## Appendix: Hydrogen suppression of the critical silicon cluster, limits and scaling

### Model and conventions

Silicon clusters form in a silane–hydrogen gas by the net reaction

$$n\,\mathrm{SiH_4}\rightleftharpoons \mathrm{Si}_n+2n\,\mathrm{H_2}.$$

The gases are ideal, and the temperature $T$ is fixed. A cluster is a hydrogen-free sphere with the bulk atomic volume $v$ and a constant surface energy $\gamma$ per area. Its Gibbs energy at the standard pressure $p^\circ$ is taken as $n\mu_{\rm bulk}+\gamma A_n$, where $A_n$ is the area of the sphere.

Let $K$ be the equilibrium constant of $\mathrm{SiH_4}\rightleftharpoons\mathrm{Si(bulk)}+2\,\mathrm{H_2}$, with pressures in units of $p^\circ$. With partial pressures $p_S$ of silane and $p_H$ of hydrogen in ordinary units, the saturation ratio is

$$S=\frac{K\,(p_S/p^\circ)}{(p_H/p^\circ)^2}=\frac{\Pi\,p_S}{p_H^2},\qquad \Pi=Kp^\circ,\qquad L=\ln S .$$

The work of forming a cluster of $n$ atoms at the pressure $p^\circ$ is then

$$\frac{W_n}{kT}=-nL+\theta n^{2/3},\qquad \theta=(36\pi)^{1/3}\frac{\gamma v^{2/3}}{kT}.$$

For $L>0$ this has a maximum. Setting the derivative with respect to $n$ to zero gives

$$r^*=\frac{2\gamma v}{kTL},\qquad n^*=\frac{2B}{L^3},\qquad \frac{W^*}{kT}=\frac{B}{L^2}=\frac{n^*L}{2},\qquad B=\frac{4\theta^3}{27}=\frac{16\pi\gamma^3v^2}{3(kT)^3}.$$

For $L\le 0$ the work rises with every added atom, and there is no finite critical size.

The numbers below describe a model of a rapid thermal silane process with a hot gas layer at 1100 K. The standard pressure is 100000 Pa, and the partial pressures are 50000 Pa of hydrogen and 50 Pa of silane. The assumed parameters are $K=$ 10⁶, $\gamma=$ 1.0 J/m² and $v=$ 0.02 nm³. All results that follow from them belong to the model. They give $\Pi=$ 1.00 × 10¹¹ Pa, $\theta=$ 23.5 and $B=$ 1910.

### Dimensional analysis

The continuum cluster has two energetic parameters: $\gamma$, an energy per area, and $g=kTL/v$, an energy per volume. They form one length, $\gamma/g$, and one energy, $\gamma^3/g^2$. Hence

$$r^*\propto\frac{\gamma v}{kTL},\qquad W^*\propto\frac{\gamma^3v^2}{(kTL)^2},$$

and the maximum condition supplies the factors $2$ and $16\pi/3$. Both pressures enter through $S$ alone. The pressure scale $\Pi$ is a property of the bulk reaction at the given temperature. It turns the silane pressure into an equilibrium hydrogen pressure,

$$p_{\rm eq}=\sqrt{\Pi p_S},\qquad S=(p_{\rm eq}/p_H)^2 .$$

In the model $p_{\rm eq}=$ 2.24 × 10⁶ Pa.

### Hydrogen pressure

**Near equilibrium.** Put $p_H=p_{\rm eq}(1-\delta)$ with $0<\delta\ll1$. Then $L=-2\ln(1-\delta)=2\delta+\delta^2+\dots$, and

$$r^*=\frac{\gamma v}{kT\,\delta}\left(1-\frac{\delta}{2}+\dots\right),\qquad \frac{W^*}{kT}=\frac{B}{4\delta^2}\left(1-\delta+\dots\right).$$

The radius diverges as $1/\delta$ and the barrier as $1/\delta^2$. Hydrogen at or above $p_{\rm eq}$ removes the driving force altogether.

**Away from equilibrium.** Start from a state with hydrogen pressure $p_0$ and $L=L_0$, and lower the hydrogen pressure to $p_0e^{-u}$ at fixed silane pressure. Then $L=L_0+2u$, so that

$$\frac{r^*}{r_0^*}=\frac{1}{1+2u/L_0},\qquad \frac{W^*}{W_0^*}=\frac{1}{(1+2u/L_0)^2}.$$

For small $u$ the barrier is $W_0^*(1-4u/L_0+\dots)$. Since $W_0^*/kT=n_0^*L_0/2$, its slope is

$$\frac{\partial (W^*/kT)}{\partial\ln p_H}=2n^* .$$

For large $u$ it becomes $W^*/kT=(B/4u^2)(1-L_0/u+\dots)$, which no longer depends on $L_0$ in leading order. The two forms cross at $u=L_0/2$, where $p_H=p_0^2/p_{\rm eq}$. There the radius has halved, the barrier has fallen to a quarter and $n^*$ to an eighth.

**End of the barrier.** When $n^*\le1$, $W_n$ falls with $n$ over all sizes $n\ge1$, and no barrier remains among them. This limit lies at $L=(2B)^{1/3}$, or

$$p_{H,1}=p_{\rm eq}\exp\!\left[-\tfrac12(2B)^{1/3}\right].$$

In the model the crossover is at 1120 Pa and the end of the barrier at 898 Pa. The large-$u$ form therefore has little room: the critical cluster holds 8.71 atoms at the start and 1.09 at the crossover.

Hydrogen pressure $p_H$ is varied in the figure, which shows the barrier $W^*/kT$ and its leading near-equilibrium form $B/(4\delta^2)$, with $\delta=1-p_H/p_{\rm eq}$, at fixed $T=$ 1100 K, $p_S=$ 50 Pa and the assumed $K$, $\gamma$ and $v$. The two curves approach each other as both rise steeply toward $p_{\rm eq}$. At low hydrogen pressure the near-equilibrium form levels off, while the full barrier keeps falling.

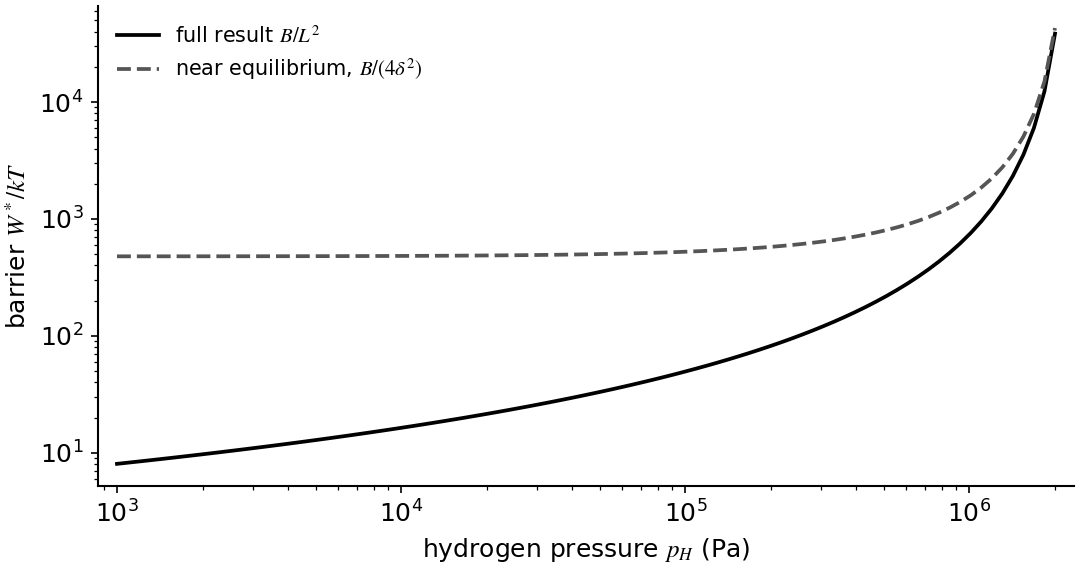

The table gives the model at the stated silane pressure. Its last column is the onset silane pressure derived in the next section, for an assumed onset barrier of 40 $kT$.

| $p_H$ (Pa) | $\ln S$ | $r^*$ (nm) | $n^*$ | $W^*/kT$ | onset $p_S$ (Pa) |
|---|---|---|---|---|---|
| 25000 | 8.99 | 0.293 | 5.27 | 23.7 | 6.30 |
| 50000 | 7.60 | 0.347 | 8.71 | 33.1 | 25.2 |
| 1.00 × 10⁵ | 6.21 | 0.424 | 15.9 | 49.5 | 101 |

### Onset at a fixed barrier

Let onset mean $W^*/kT=w$. Then $\ln S_{\rm on}=\sqrt{B/w}$ and

$$p_{S,\rm on}=\frac{p_H^2}{\Pi}\exp\sqrt{\frac{B}{w}} .$$

At fixed temperature, surface energy and $w$, the onset silane pressure scales as $p_H^2$. The prefactor $p_H^2/\Pi$ is the silane pressure in equilibrium with bulk silicon; it is 0.0250 Pa in the model.

The size of $B/w\propto\gamma^3v^2$ separates two regimes:

- For $B\ll w$, $S_{\rm on}=1+\sqrt{B/w}+B/(2w)+\dots$, and onset lies close to bulk equilibrium.
- For $B\gg w$, the exponential dominates. Doubling $\gamma$ multiplies $\ln S_{\rm on}$ by $2^{3/2}$.

The crossover $B=w$ corresponds to $\gamma_c=\gamma(w/B)^{1/3}$, which is 0.275 J/m² for the model. The assumed surface energy exceeds it, so the model lies on the exponential side, with $S_{\rm on}=$ 1010.

The critical size at onset is $n^*_{\rm on}=2w^{3/2}/B^{1/2}$. It reaches one atom at $w=(B/4)^{1/3}=$ 7.82, which is the lower limit for a barrier criterion.

At the stated hydrogen pressure, onset occurs at 25.2 Pa of silane. The stated silane pressure is above this value. Raising hydrogen to

$$p_{H,\rm on}=\sqrt{\Pi p_S/S_{\rm on}}$$

restores the barrier to $w$; the model requires 7.04 × 10⁴ Pa.

### Onset at a fixed nucleation rate

A fixed rate is a different condition, because silane also supplies the growth flux. Assume that clusters grow by single silane additions with a constant reaction probability, at a rate $f_n=\kappa p_Sn^{2/3}$ per cluster, where $\kappa$ depends on temperature alone. Detailed balance sets the reverse rates through the equilibrium densities $N_n=(p^\circ/kT)e^{-W_n/kT}$. With actual densities $c_n$, the steady flux is

$$J=f_nN_n\left(\frac{c_n}{N_n}-\frac{c_{n+1}}{N_{n+1}}\right).$$

Take $c_1=N_1$ and $c_n/N_n\to0$ at large $n$. Dividing by $f_nN_n$ and summing over $n$ gives

$$J=\frac{\kappa p_Sp^\circ}{kT\,\Sigma},\qquad \Sigma=\sum_{n\ge1}n^{-2/3}e^{\theta n^{2/3}-nL}.$$

Let $\langle n\rangle$ be the mean size weighted by the terms of $\Sigma$. Then $d\ln\Sigma/dL=-\langle n\rangle$. At constant $J$,

$$d\ln p_S+\langle n\rangle\,(d\ln p_S-2\,d\ln p_H)=0,$$

and therefore

$$\left(\frac{\partial\ln p_S}{\partial\ln p_H}\right)_{J,T}=\frac{2\langle n\rangle}{1+\langle n\rangle}.$$

To evaluate the mean, replace the sum by an integral and set $n=x^3$. The exponent $\theta x^2-Lx^3$ has its maximum at $x=2\theta/(3L)$, with second derivative $-2\theta$. A quadratic expansion there yields

$$\Sigma\simeq3\sqrt{\frac{\pi}{\theta}}\,e^{B/L^2},\qquad \langle n\rangle\simeq\frac{2B}{L^3}=n^* .$$

For large $n^*$ the exponent is $2-2/n^*+\dots$, so the fixed-barrier law is recovered. At $n^*=1$ the integral formula gives an exponent of 1, halfway to zero. At the model's onset state, direct summation gives $\langle n\rangle=$ 11.6 and an exponent of 1.84.

### Total pressure and silane fraction

Let hydrogen be the sole diluent, with total pressure $P$ and silane mole fraction $x$. Then

$$S=\frac{\Pi}{P}\frac{x}{(1-x)^2},\qquad \frac{\partial\ln S}{\partial\ln x}=1+\frac{2x}{1-x}.$$

At fixed composition, compression lowers $S$ as $1/P$ and raises the barrier. In the slope, the first term is the gain in silane and the second the loss of hydrogen. They are equal at $x=1/3$.

At a fixed barrier, define $q=S_{\rm on}P/\Pi$. The onset fraction solves $x=q(1-x)^2$:

$$x_{\rm on}=\frac{1+2q-\sqrt{1+4q}}{2q}.$$

Its limits are $x_{\rm on}=q-2q^2+\dots$ for small $q$ and $x_{\rm on}=1-q^{-1/2}+\dots$ for large $q$. The crossover $x=1/3$ lies at $q=3/4$. At the model's total pressure $q=$ 5.05 × 10⁻⁴, on the small side. There the onset fraction grows as $P$ and the onset silane pressure as $P^2$.

### Hydrogen released by silane

Consider a closed gas element at constant volume and temperature in which a fraction $\xi$ of the original silane has become solid silicon and hydrogen. With remaining silane $p_S$ and added hydrogen $p_a$,

$$p_H=p_a+bp_S,\qquad b=\frac{2\xi}{1-\xi},\qquad S=\frac{\Pi p_S}{(p_a+bp_S)^2}.$$

At fixed $\xi$ the limits are

$$S=\frac{\Pi p_S}{p_a^2}\left(1-\frac{2bp_S}{p_a}+\dots\right)\quad(p_a\gg bp_S),$$

$$S=\frac{\Pi}{b^2p_S}\left(1-\frac{2p_a}{bp_S}+\dots\right)\quad(p_a\ll bp_S).$$

Released hydrogen thus keeps $S$ finite when no hydrogen is added. The crossover $p_a=bp_S$ is also the maximum of $S$ as a function of $p_S$, with $S_{\max}=\Pi/(4bp_a)$. Beyond it, more silane at the same conversion weakens the driving force.

For an assumed conversion $\xi=$ 0.1, the crossover lies at 11.1 Pa of added hydrogen for the stated remaining silane pressure. This is below $p_{H,1}$. As added hydrogen is reduced in the model, the capillary barrier therefore ends before released hydrogen becomes the larger share.